Dear colleague,

The long-time average of an equilibrium autocorrelation function is bounded from below by static averages, namely the overlaps of the observable with conserved quantities. I derive this statement, the Mazur–Suzuki bound, together with the condition for equality. I then evaluate it for the energy current of the classical Toda chain, where it gives a lower bound on the fraction of the current fluctuations that persists, without our having to solve the equations of motion.

## Premises and statement

I assume three things.

1. The state $x$ of a classical system moves under a flow $\Phi_s$ that is defined for all real times $s$, is continuous in $x$ and $s$, and obeys $\Phi_s\Phi_{s'}=\Phi_{s+s'}$, with $\Phi_0$ the identity.
2. Averages $\langle\cdots\rangle$ are taken with a normalised distribution $\rho$ that the flow leaves unchanged. By Liouville's theorem, the normalisable microcanonical and canonical distributions of a time-independent Hamiltonian are of this kind.
3. Observables are real functions of $x$ with a finite mean square. Two observables count as equal when their difference has zero mean square.

For an observable $B$, I write $B(s)$ for the function $x\mapsto B(\Phi_s x)$, so that $B(0)=B$. The observables form a Hilbert space with scalar product $\langle BB'\rangle$ and norm $\|B\|=\langle B^2\rangle^{1/2}$. Premise 2 says that time evolution preserves this product:

$$\langle B(s)B'(s)\rangle=\langle BB'\rangle . \tag{1}$$

An observable $Q$ is called conserved if $Q(s)=Q$ for all $s$. Linear combinations of conserved observables are conserved, so the Gram–Schmidt procedure turns any linearly independent list of them into an orthogonal one. Let $Q_1,Q_2,\dots$ be such a list, finite or infinite, with

$$\langle Q_kQ_l\rangle=\delta_{kl}\langle Q_k^2\rangle,\qquad \langle Q_k^2\rangle>0 .$$

Let $A$ be the observable you record, with its mean subtracted so that $\langle A\rangle=0$, and let $C(s)=\langle A(s)A(0)\rangle$. Equation (1) gives $\langle A(s)A(s')\rangle=C(s-s')=C(s'-s)$, and the Cauchy–Schwarz inequality gives $|C(s)|\le C(0)$. The claim is that the following limit exists and obeys

$$D\equiv\lim_{t\to\infty}\frac1t\int_0^t C(s)\,ds\;\ge\;\sum_k\frac{\langle AQ_k\rangle^2}{\langle Q_k^2\rangle}. \tag{2}$$

## Step 1: splitting off the conserved part

Call an observable of the form $B(\tau)-B$, with any $B$ and any time $\tau$, an increment. Let $\mathcal G$ be the closed linear span of all increments. I show that the orthogonal complement of $\mathcal G$ is the set of conserved observables.

If $Q$ is conserved, equation (1) gives

$$\langle Q\,B(\tau)\rangle=\langle Q(\tau)B(\tau)\rangle=\langle QB\rangle . \tag{3}$$

Hence $Q$ is orthogonal to every increment and therefore to $\mathcal G$. Conversely, let $F$ be orthogonal to $\mathcal G$. It is then orthogonal to its own increments, so $\langle F\,F(\tau)\rangle=\langle F^2\rangle$. Using (1) once more,

$$\|F(\tau)-F\|^2=2\langle F^2\rangle-2\langle F\,F(\tau)\rangle=0$$

for every $\tau$, which means that $F$ is conserved.

The projection theorem for Hilbert spaces now gives a unique decomposition

$$A=A_c+G, \tag{4}$$

with $A_c$ conserved and $G$ in $\mathcal G$. Since $G$ is orthogonal to every conserved $Q$,

$$\langle A_cQ\rangle=\langle AQ\rangle . \tag{5}$$

The constant function $1$ is conserved, so (5) includes $\langle A_c\rangle=\langle A\rangle=0$.

## Step 2: time averaging removes the rest

Define the running average of an observable by

$$\bar B_t=\frac1t\int_0^t B(s)\,ds .$$

Along each trajectory, the square of a time average is at most the time average of the square. Taking the ensemble average of this inequality and using (1), we get

$$\|\bar B_t\|\le\|B\| . \tag{6}$$

For a single increment, the contributions from the overlapping part of the two time intervals cancel:

$$\int_0^t\big[B(s+\tau)-B(s)\big]\,ds=\int_t^{t+\tau}B(s)\,ds-\int_0^{\tau}B(s)\,ds .$$

By (1) and (6), each integral on the right has norm at most $|\tau|\,\|B\|$. The running average of the increment therefore has norm at most $2|\tau|\,\|B\|/t$, which tends to zero. By the triangle inequality, the running average of any finite linear combination of increments tends to zero as well.

The function $G$ in (4) is a limit of such combinations. Given $\eta>0$, choose a combination $G'$ with $\|G-G'\|<\eta$. Applying (6) to $G-G'$ gives $\|\bar G_t\|<\eta+\|\bar G'_t\|$, which is below $2\eta$ for all sufficiently large $t$. Since $\eta$ is arbitrary, $\|\bar G_t\|\to0$. Time averaging leaves $A_c$ unchanged, so

$$\bar A_t=A_c+\bar G_t,\qquad \lim_{t\to\infty}\|\bar A_t-A_c\|=0 . \tag{7}$$

This is von Neumann's mean ergodic theorem.

## Step 3: the limit of the correlation function

Because $\langle|A(s)A|\rangle\le\langle A^2\rangle$, Fubini's theorem allows the time integral and the ensemble average to be exchanged:

$$\frac1t\int_0^t C(s)\,ds=\langle\bar A_tA\rangle=\langle A_cA\rangle+\langle\bar G_tA\rangle .$$

The last term is at most $\|\bar G_t\|\,\|A\|$ in magnitude and tends to zero by (7). Setting $Q=A_c$ in (5) gives $\langle A_cA\rangle=\langle A_c^2\rangle$. The limit in (2) thus exists and equals

$$D=\langle A_c^2\rangle . \tag{8}$$

In terms of your records, $D$ is the variance, over initial states drawn from $\rho$, of the long-time average of $A$. The proof does not require $C(s)$ itself to converge.

## Step 4: the inequality and the case of equality

Subtract from $A_c$ its components along the first $M$ conserved quantities:

$$R_M=A_c-\sum_{k=1}^M c_kQ_k,\qquad c_k=\frac{\langle AQ_k\rangle}{\langle Q_k^2\rangle}.$$

Expand the square. Equation (5) replaces $\langle A_cQ_k\rangle$ by $\langle AQ_k\rangle$, orthogonality removes the terms with $k\ne l$, and (8) identifies the first term:

$$\begin{aligned}\langle R_M^2\rangle&=\langle A_c^2\rangle-2\sum_{k=1}^Mc_k\langle AQ_k\rangle+\sum_{k=1}^Mc_k^2\langle Q_k^2\rangle\\&=D-\sum_{k=1}^M\frac{\langle AQ_k\rangle^2}{\langle Q_k^2\rangle}.\end{aligned} \tag{9}$$

The left side is non-negative, which proves (2) for a finite list. For an infinite list the partial sums are non-decreasing and bounded by $D$, so the series converges and (2) holds again.

Equation (9) also identifies the gap in (2) as the mean square of the part of $A_c$ that the list misses. Equality holds if and only if $A_c$ lies in the closed linear span of the $Q_k$. Call the list *complete* if this span contains every conserved observable of zero mean. Since $A_c$ is such an observable, a complete list gives equality for every $A$.

The flow is called ergodic with respect to $\rho$ if every conserved observable is constant. In that case $A_c=\langle A\rangle=0$ and $D=0$. A single non-zero overlap $\langle AQ_k\rangle$ therefore proves that the flow is not ergodic with respect to $\rho$. In the microcanonical ensemble the energy is constant and has no overlap with $A$, so a positive $D$ there shows that the energy shell carries a further, non-constant conserved quantity.

## Step 5: records of finite length

By (3), $\langle A_c\,G(s)\rangle=\langle A_cG\rangle=0$ at every $s$. The two parts of $\bar A_t$ in (7) are thus orthogonal at every $t$, and $\langle\bar A_t^2\rangle=D+\|\bar G_t\|^2$. The same mean square can be written through $C$, by integrating over the square $0\le s,s'\le t$ at fixed lag and using the evenness of $C$:

$$\langle\bar A_t^2\rangle=\frac1{t^2}\int_0^t\!\!\int_0^tC(s-s')\,ds\,ds'=\frac2t\int_0^t\Big(1-\frac st\Big)C(s)\,ds . \tag{10}$$

Together with (2) and (6), this gives, for every $t>0$,

$$\sum_k\frac{\langle AQ_k\rangle^2}{\langle Q_k^2\rangle}\le D\le\langle\bar A_t^2\rangle\le C(0). \tag{11}$$

You can therefore apply the bound to records of any length, provided you weight the correlation function with the triangular window in (10).

## What completeness requires

Completeness refers to linear combinations, so products and other functions of conserved quantities count as new members of the list. To see that they matter, take a harmonic oscillator with energy $E=(q^2+p^2)/2$ and $\rho\propto e^{-E}$, in units where the mass, the frequency and the thermal energy equal one. Then $q=\sqrt{2E}\cos\varphi$, the phase $\varphi$ is uniformly distributed and advances at unit rate, and $\langle E^n\rangle=n!$.

Choose $A=q^4-3$, which has zero mean. The average of $\cos^4\varphi$ over a period is $3/8$, so

$$A_c=\tfrac32E^2-3,\qquad D=\langle A_c^2\rangle=\tfrac94\cdot24-9\cdot2+9=45 .$$

The conserved quantity $E-1$ has mean square $1$ and overlap $6$ with $A$, and contributes $36$ to (2). The energy fixes the orbit, yet this term falls short of $D$. The conserved quantity $E^2-4E+2$ is orthogonal to $E-1$, has mean square $4$ and overlap $6$, and contributes the missing $9$. The two together give equality because $A_c=6(E-1)+\tfrac32(E^2-4E+2)$.

## The Toda chain and its energy current

Take $N\ge3$ particles of mass $m$ on a ring, with momenta $p_n$, displacements $q_n$ and bond stretches $r_n=q_{n+1}-q_n$. The Hamiltonian is

$$H=\sum_{n=1}^N\Big(\frac{p_n^2}{2m}+\varepsilon\,e^{-r_n/a}\Big),$$

with a positive energy $\varepsilon$ and a positive length $a$. I use the $r_n$ and $p_n$ as coordinates, with indices taken modulo $N$, and let the total stretch $L=\sum_nr_n$ vary from one member of the ensemble to another. At temperature $T$ and compressive force $f>0$ the distribution is

$$\rho\propto\exp\!\Big(-\frac{H+fL}{k_BT}\Big).$$

Measure mass in units of $m$, length in units of $a$, energy in units of $\varepsilon$ and time in units of $a\sqrt{m/\varepsilon}$. Define $\theta=k_BT/\varepsilon$, $P=fa/\varepsilon$, and the bond force $u_n=e^{-r_n}$. Hamilton's equations become

$$\dot r_n=p_{n+1}-p_n,\qquad \dot p_n=u_{n-1}-u_n,\qquad \dot u_n=u_n(p_n-p_{n+1}). \tag{12}$$

Assign to each particle half the energy of each adjoining bond, $e_n=\tfrac12p_n^2+\tfrac12(u_{n-1}+u_n)$. Differentiating with (12) gives

$$\dot e_n=j_{n-1}-j_n,\qquad j_n=\tfrac12(p_n+p_{n+1})\,u_n .$$

Thus $j_n$ is the power passing from particle $n$ to particle $n+1$, and the total energy current is $J=\sum_nj_n$.

The premises hold for this system. Summing $\dot e_n$ and $\dot r_n$ around the ring shows that $H$ and $L$ are conserved. A fixed $H$ bounds every momentum and bounds every $r_n$ from below, and a fixed $L$ then bounds every $r_n$ from above. Each orbit is therefore bounded and exists for all times. The flow preserves volume, because $\dot r_n$ does not depend on the stretches and $\dot p_n$ does not depend on the momenta. Since $\rho$ is a function of $H$ and $L$, it is invariant.

The distribution factorises, so all $p_n$ and $u_n$ are independent. Each momentum is Gaussian with zero mean and

$$\langle p^2\rangle=\theta,\qquad\langle p^4\rangle=3\theta^2,\qquad\langle p^6\rangle=15\theta^3 .$$

Substituting $u=e^{-r}$ turns the weight $e^{-(u+Pr)/\theta}\,dr$ of a bond into $u^{P/\theta-1}e^{-u/\theta}\,du$ on $u>0$. Its moments are $\langle u^k\rangle=\theta^k\,\Gamma(P/\theta+k)/\Gamma(P/\theta)$, which gives

$$\langle u\rangle=P,\qquad\langle(u-P)^2\rangle=P\theta .$$

Every polynomial in the $p_n$ and $u_n$ thus has a finite mean square. The current is odd in the momenta, so $\langle J\rangle=0$ and we may take $A=J$.

## Two conserved quantities that overlap with the current

The quantities $H$ and $L$ are even in the momenta and have no overlap with $J$. The total momentum $Q_1=\sum_np_n$ is odd, and it is conserved by (12). A second odd quantity is

$$I=\tfrac13\sum_np_n^3+2J .$$

To show that it is conserved, differentiate its two parts, shifting the summation index in the first:

$$\frac{d}{dt}\,\frac13\sum_np_n^3=\sum_np_n^2(u_{n-1}-u_n)=\sum_nu_n\,(p_{n+1}^2-p_n^2),$$

$$\frac{d}{dt}\,2J=\sum_nu_n\,(u_{n-1}-u_{n+1})+\sum_nu_n\,(p_n^2-p_{n+1}^2).$$

The sum of products of neighbouring forces vanishes after an index shift, and the remaining two sums cancel. Hence $\dot I=0$.

To orthogonalise $I$ against $Q_1$, introduce

$$\hat J=J-PQ_1=\tfrac12\sum_n(p_n+p_{n+1})(u_n-P),\qquad S=\tfrac13\sum_n(p_n^3-3\theta p_n).$$

I call $\hat J$ the thermal current: it is the energy current less the work done per unit time by the mean force on the moving chain.

The three functions $Q_1$, $\hat J$ and $S$ are mutually orthogonal. Each term of $\langle\hat JQ_1\rangle$ and of $\langle\hat JS\rangle$ contains a single factor $u_n-P$, which averages to zero, and $\langle SQ_1\rangle=\tfrac N3(\langle p^4\rangle-3\theta\langle p^2\rangle)=0$. In their mean squares, independence removes the terms with different indices and leaves

$$\langle Q_1^2\rangle=N\theta,\qquad\langle\hat J^2\rangle=\frac N4\cdot2\theta\cdot P\theta=\frac{NP\theta^2}{2},$$

$$\langle S^2\rangle=\frac N9\,(15-18+9)\,\theta^3=\frac{2N\theta^3}{3}.$$

Since $I=S+2\hat J+(\theta+2P)Q_1$, the conserved quantity orthogonal to $Q_1$ is

$$Q_2=I-(\theta+2P)Q_1=S+2\hat J,\qquad\langle Q_2^2\rangle=\langle S^2\rangle+4\langle\hat J^2\rangle=\tfrac23N\theta^2(\theta+3P).$$

The overlaps of $J=PQ_1+\hat J$ follow from the same orthogonality:

$$\langle JQ_1\rangle=NP\theta,\qquad\langle JQ_2\rangle=2\langle\hat J^2\rangle=NP\theta^2 .$$

Inserting them in (2), with a subscript on $D$ to name the observable, gives

$$\frac{D_J}{N}\ge P^2\theta+\frac{3P^2\theta^2}{2(\theta+3P)} . \tag{13}$$

The first term belongs to the motion of the ring as a whole. By (3), $\langle Q_1\hat J(s)\rangle=0$ at all times, so the autocorrelation functions of $J$ and $\hat J$ differ by the constant $NP^2\theta$. The second term of (13) is therefore a bound for the thermal current. Dividing it by $\langle\hat J^2\rangle/N$ and using (11), we obtain

$$\gamma\le\frac{D_{\hat J}}{\langle\hat J^2\rangle}\le1,\qquad\gamma=\frac{3P}{3P+\theta}=\frac{3fa}{3fa+k_BT}. \tag{14}$$

This holds for every $N\ge3$, $T>0$ and $f>0$. As $k_BT/(fa)\to0$, the two limits in (14) meet, and the persistent fraction of the thermal-current fluctuations tends to one.

The conclusion carries over to an infinite chain. Suppose that $\langle\hat J(s)\hat J\rangle/N$ tends to a function $c(s)$ as $N\to\infty$ at fixed $s$. The ratio is bounded in magnitude by $P\theta^2/2$, so dominated convergence applies to (10) and (11) and gives

$$\frac2{t^2}\int_0^tds'\int_0^{s'}c(s)\,ds=\frac2t\int_0^t\Big(1-\frac st\Big)c(s)\,ds\ge\frac{\gamma P\theta^2}{2}$$

for every $t$. If the integral of $c$ from $0$ to $s'$ stayed bounded, the left side would tend to zero, in contradiction with this inequality. The Green–Kubo integral $\int_0^\infty c(s)\,ds$ for the thermal conductivity of this chain thus has no finite value.

## A numerical illustration

Take a model ring with the assumed parameters $m$ = 30 amu, $a$ = 0.05 nm and $\varepsilon$ = 0.2 eV. Let it have $N$ = 1000 particles and be prepared at $T$ = 300 K under a force $f$ = 2 eV/nm. Then $\theta$ = 0.129 and $P$ = 0.500. The unit of current is $\varepsilon^{3/2}/(a\sqrt m)$, and restoring it gives the following values per particle.

| Quantity | Formula | Value in W² |
|---|---|---|
| Momentum term in (13) | $f^2k_BT/m$ | 8.54 × 10⁻¹⁵ |
| Mean square thermal current, $\langle\hat J^2\rangle/N$ | $f(k_BT)^2/(2ma)$ | 1.10 × 10⁻¹⁵ |
| Lower bound on $D_{\hat J}/N$ | $\gamma f(k_BT)^2/(2ma)$ | 1.02 × 10⁻¹⁵ |
| Lower bound on $D_J/N$ | sum of the first and third rows | 9.55 × 10⁻¹⁵ |

Here $\gamma$ = 0.921, so the long-time average of the model's thermal-current autocorrelation is at least 92.1 percent of its initial value.

The lower bound $\gamma$ on the persistent fraction $D_{\hat J}/\langle\hat J^2\rangle$ is plotted against temperature at fixed $a$ = 0.05 nm, for the model's force of 2 eV/nm and for the weaker forces 0.2 and 0.02 eV/nm, with $T$ = 300 K marked. By (14), the true fraction lies between the curve for the given force and one, so it is confined closely when $k_BT\ll 3fa$. The bound falls to one half at $k_BT=3fa$ and decreases further on heating, but it stays positive at every finite temperature.

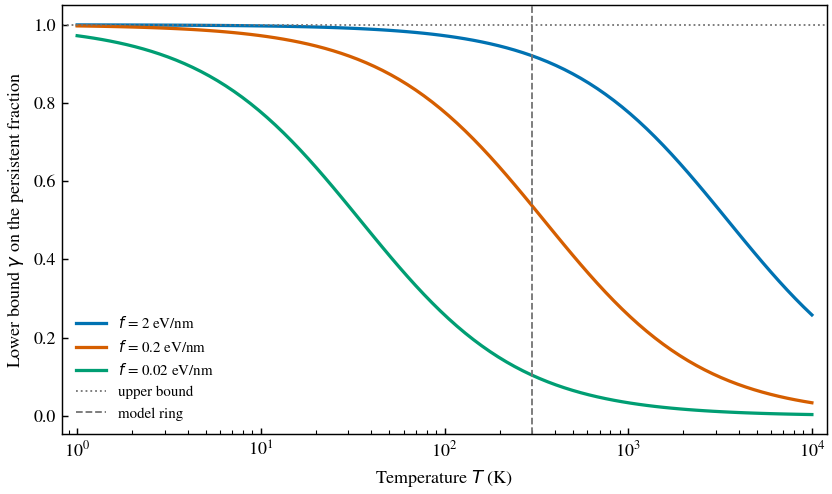

Suppose you record $X_t=N^{-1}\int_0^t\hat J(s)\,ds$. This is the energy that crosses a bond in the time $t$, averaged around the ring, less $f$ times the displacement of the centre of mass. Its mean is zero, and (11) confines its root mean square to

$$\frac tN\sqrt{\gamma\langle\hat J^2\rangle}\le\langle X_t^2\rangle^{1/2}\le\frac tN\sqrt{\langle\hat J^2\rangle}.$$

Both limits grow in proportion to $t$. For records of length $t$ = 100 ps, the root mean square of $X_t$ over the ensemble of model rings lies between 0.629 eV and 0.656 eV.

With best wishes